Dear colleague,

The virtual nitrogen pressure of cracked ammonia rests on the assumption that the solid neither forms nor splits N$_2$. Here I drop that assumption and work out the correction for a model of Fe$_4$N at 800 K in ammonia cracked to 40 percent.

Take ideal gases at the temperature $T$ of the solid. One mole of pure NH$_3$ cracked to a fraction $a$ becomes $1+a$ moles of gas, so at total pressure $P$
\begin{equation}
p_{\mathrm{NH_3}}=\frac{1-a}{1+a}P,\qquad
p_{\mathrm{H_2}}=\frac{3a/2}{1+a}P,\qquad
p_{\mathrm{N_2}}=\frac{a/2}{1+a}P .
\label{eq:gas}
\end{equation}
Throughout, I take the flow to hold these pressures frozen at the surface, and the surface to be in equilibrium with the interior of the solid. I express the chemical potential per nitrogen atom in the solid by an N$_2$ fugacity $p_s$,
\begin{equation}
\mu_{\mathrm N}=\frac12\mu^\circ_{\mathrm{N_2}}+\frac12 k_BT\ln\frac{p_s}{p^\circ},
\label{eq:mu}
\end{equation}
where $p^\circ$ is the standard pressure. If the reaction $\mathrm{NH_3}\rightleftharpoons\mathrm{N(solid)}+\frac32\mathrm{H_2}$ is in equilibrium, then $\mu_{\mathrm N}=\mu_{\mathrm{NH_3}}-\frac32\mu_{\mathrm{H_2}}$, and $p_s$ equals the virtual pressure
\begin{equation}
p_{\mathrm{virt}}=K\frac{p_{\mathrm{NH_3}}^2}{p_{\mathrm{H_2}}^3}
=\frac{K(1-a)^2(1+a)}{P\,(3a/2)^3}.
\label{eq:virt}
\end{equation}
Here $K$ is the equilibrium value of $p_{\mathrm{N_2}}p_{\mathrm{H_2}}^3/p_{\mathrm{NH_3}}^2$ at $T$, a pressure squared.

The assumption enters at that equality of chemical potentials. Equilibrium of the ammonia reaction means that it carries no net flux. If nitrogen also leaves through $2\,\mathrm{N(solid)}\rightleftharpoons\mathrm{N_2}$, a steady state needs a net supply from ammonia, and $\mu_{\mathrm N}$ must fall to drive it.

To open this second channel, let an arriving NH$_3$ molecule of mass $m_1$ deposit its nitrogen with probability $s_1$, and an arriving N$_2$ molecule of mass $m_2$ deposit both atoms with probability $s_2$. By the Hertz--Knudsen formula the incoming fluxes of atoms are $k_1p_{\mathrm{NH_3}}$ and $k_2p_{\mathrm{N_2}}$, with
\begin{equation}
k_1=\frac{s_1}{\sqrt{2\pi m_1k_BT}},\qquad
k_2=\frac{2s_2}{\sqrt{2\pi m_2k_BT}} .
\end{equation}
As kinetic premises, I take the return to NH$_3$ to be of first order in the nitrogen activity, which is proportional to $\sqrt{p_s}$, the release of N$_2$ to be of second order, and all rate coefficients to be independent of $p_s$. Each net flux must vanish at its own equilibrium, which fixes the reverse coefficients. The net gain from ammonia and the net loss to N$_2$, in atoms per area and time, are then
\begin{equation}
j_1=k_1p_{\mathrm{NH_3}}(1-y),\qquad
j_2=k_2\,(p_s-p_{\mathrm{N_2}}),\qquad
y=\sqrt{p_s/p_{\mathrm{virt}}} .
\label{eq:flux}
\end{equation}
When the nitrogen content of the solid is stationary, $j_1=j_2$, or
\begin{equation}
1-y=\varepsilon\,(y^2-r),
\label{eq:balance}
\end{equation}
where $r=p_{\mathrm{N_2}}/p_{\mathrm{virt}}$ and
\begin{equation}
\varepsilon=\frac{k_2p_{\mathrm{virt}}}{k_1p_{\mathrm{NH_3}}}
=2\,\frac{s_2}{s_1}\sqrt{\frac{m_1}{m_2}}\;
\frac{K(1-a)(1+a)^2}{P^2(3a/2)^3}.
\label{eq:eps}
\end{equation}
The positive root is
\begin{equation}
y=\frac{2(1+\varepsilon r)}{1+\sqrt{1+4\varepsilon(1+\varepsilon r)}},
\label{eq:root}
\end{equation}
and expanding its square for small $\varepsilon$ gives
\begin{equation}
\frac{p_s}{p_{\mathrm{virt}}}
=1-2(1-r)\,\varepsilon+(1-r)(5-r)\,\varepsilon^2+O(\varepsilon^3).
\label{eq:series}
\end{equation}
Equation (\ref{eq:virt}) is the limit $\varepsilon\to0$, and the first relative correction is $-2(1-r)\varepsilon$.

For gas cracked less than at equilibrium, $r<1$, this term also bounds the full correction. The left side of (\ref{eq:balance}) falls with $y$ while the right side rises, and they cross between $\sqrt r$ and 1. Hence $1-y<\varepsilon(1-r)$, and since $y^2>1-2(1-y)$,
\begin{equation}
1-2(1-r)\,\varepsilon<\frac{p_s}{p_{\mathrm{virt}}}<1 .
\end{equation}

For your setting I use $P=100$ kPa, $m_1=17$ amu and $m_2=28$ amu. I assume the round values $K=1 \times 10^{15}$ Pa$^2$ and $s_2/s_1=1 \times 10^{-7}$, so the following numbers belong to the model and are not measured properties of Fe$_4$N.

Equations (\ref{eq:gas}) and (\ref{eq:virt}) give $p_{\mathrm{NH_3}}=42.9$ kPa, $p_{\mathrm{N_2}}=14.3$ kPa and $p_{\mathrm{virt}}=23.3$ GPa, so $r=6.12 \times 10^{-7}$. In (\ref{eq:eps}) the small ratio $s_2/s_1$ is multiplied by $p_{\mathrm{virt}}/p_{\mathrm{NH_3}}=5.44 \times 10^{5}$, with the result $\varepsilon=0.0848$. The first correction lowers the fugacity by 17.0 percent, and the second-order term restores 3.6 percent of $p_{\mathrm{virt}}$. The full root (\ref{eq:root}) gives a drop of 14.1 percent, to $p_s=20.1$ GPa. Equation (\ref{eq:virt}) would return this same value for a gas cracked to 41.5 percent.

By (\ref{eq:mu}), the chemical potential shifts by $k_BT\ln y=-5.22$ meV. Forming Fe$_4$N from iron takes one nitrogen atom per formula unit, so, with both solids treated as stoichiometric, the driving force for its formation falls by 5.22 meV per formula unit.

This loss of driving force comes from the fall of $p_s/p_{\mathrm{virt}}=y^2$, which I plot against $s_2/s_1$ from the root (\ref{eq:root}) and from the first-order expression, holding $T=800$ K, $P=100$ kPa, $a=40$ percent and the assumed $K$ fixed. For small ratios both curves approach 1, the limit of ammonia equilibrium, and the vertical lines mark a drop of 1 percent and the assumed ratio. The first-order curve always lies below the full root, still close to it at the assumed ratio but falling away rapidly beyond.

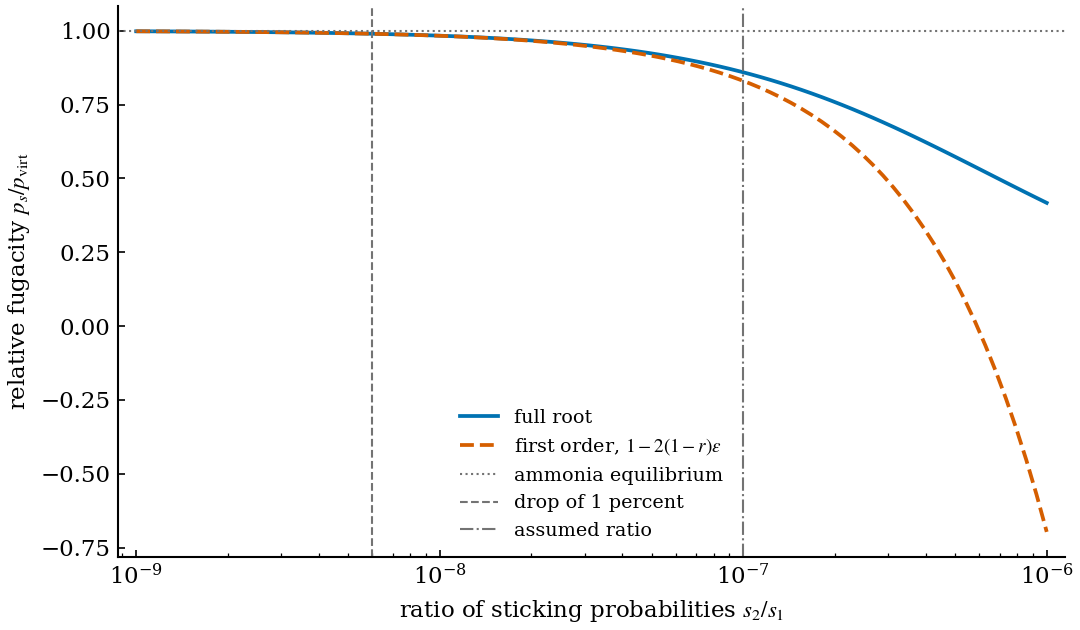

The size of the correction depends on the assumed ratio. With $s_2/s_1$ ten times larger, $\varepsilon=0.848$ and the root gives $p_s/p_{\mathrm{virt}}=0.417$, whereas the first-order expression is negative. Solving (\ref{eq:balance}) for $\varepsilon$ shows that (\ref{eq:virt}) overestimates $p_s$ by less than 1 percent of $p_{\mathrm{virt}}$ when $s_2/s_1<6.0 \times 10^{-9}$.

You can also obtain the relative correction without knowing $K$ or $s_2$. In the steady state $j=j_1=j_2$ is the net number of ammonia molecules cracked on the solid per area and time. If you determine $j$ and the gross uptake $k_1p_{\mathrm{NH_3}}$, the first relation in (\ref{eq:flux}) gives
\begin{equation}
\frac{p_s}{p_{\mathrm{virt}}}=\left(1-\frac{j}{k_1p_{\mathrm{NH_3}}}\right)^2 .
\end{equation}

With best regards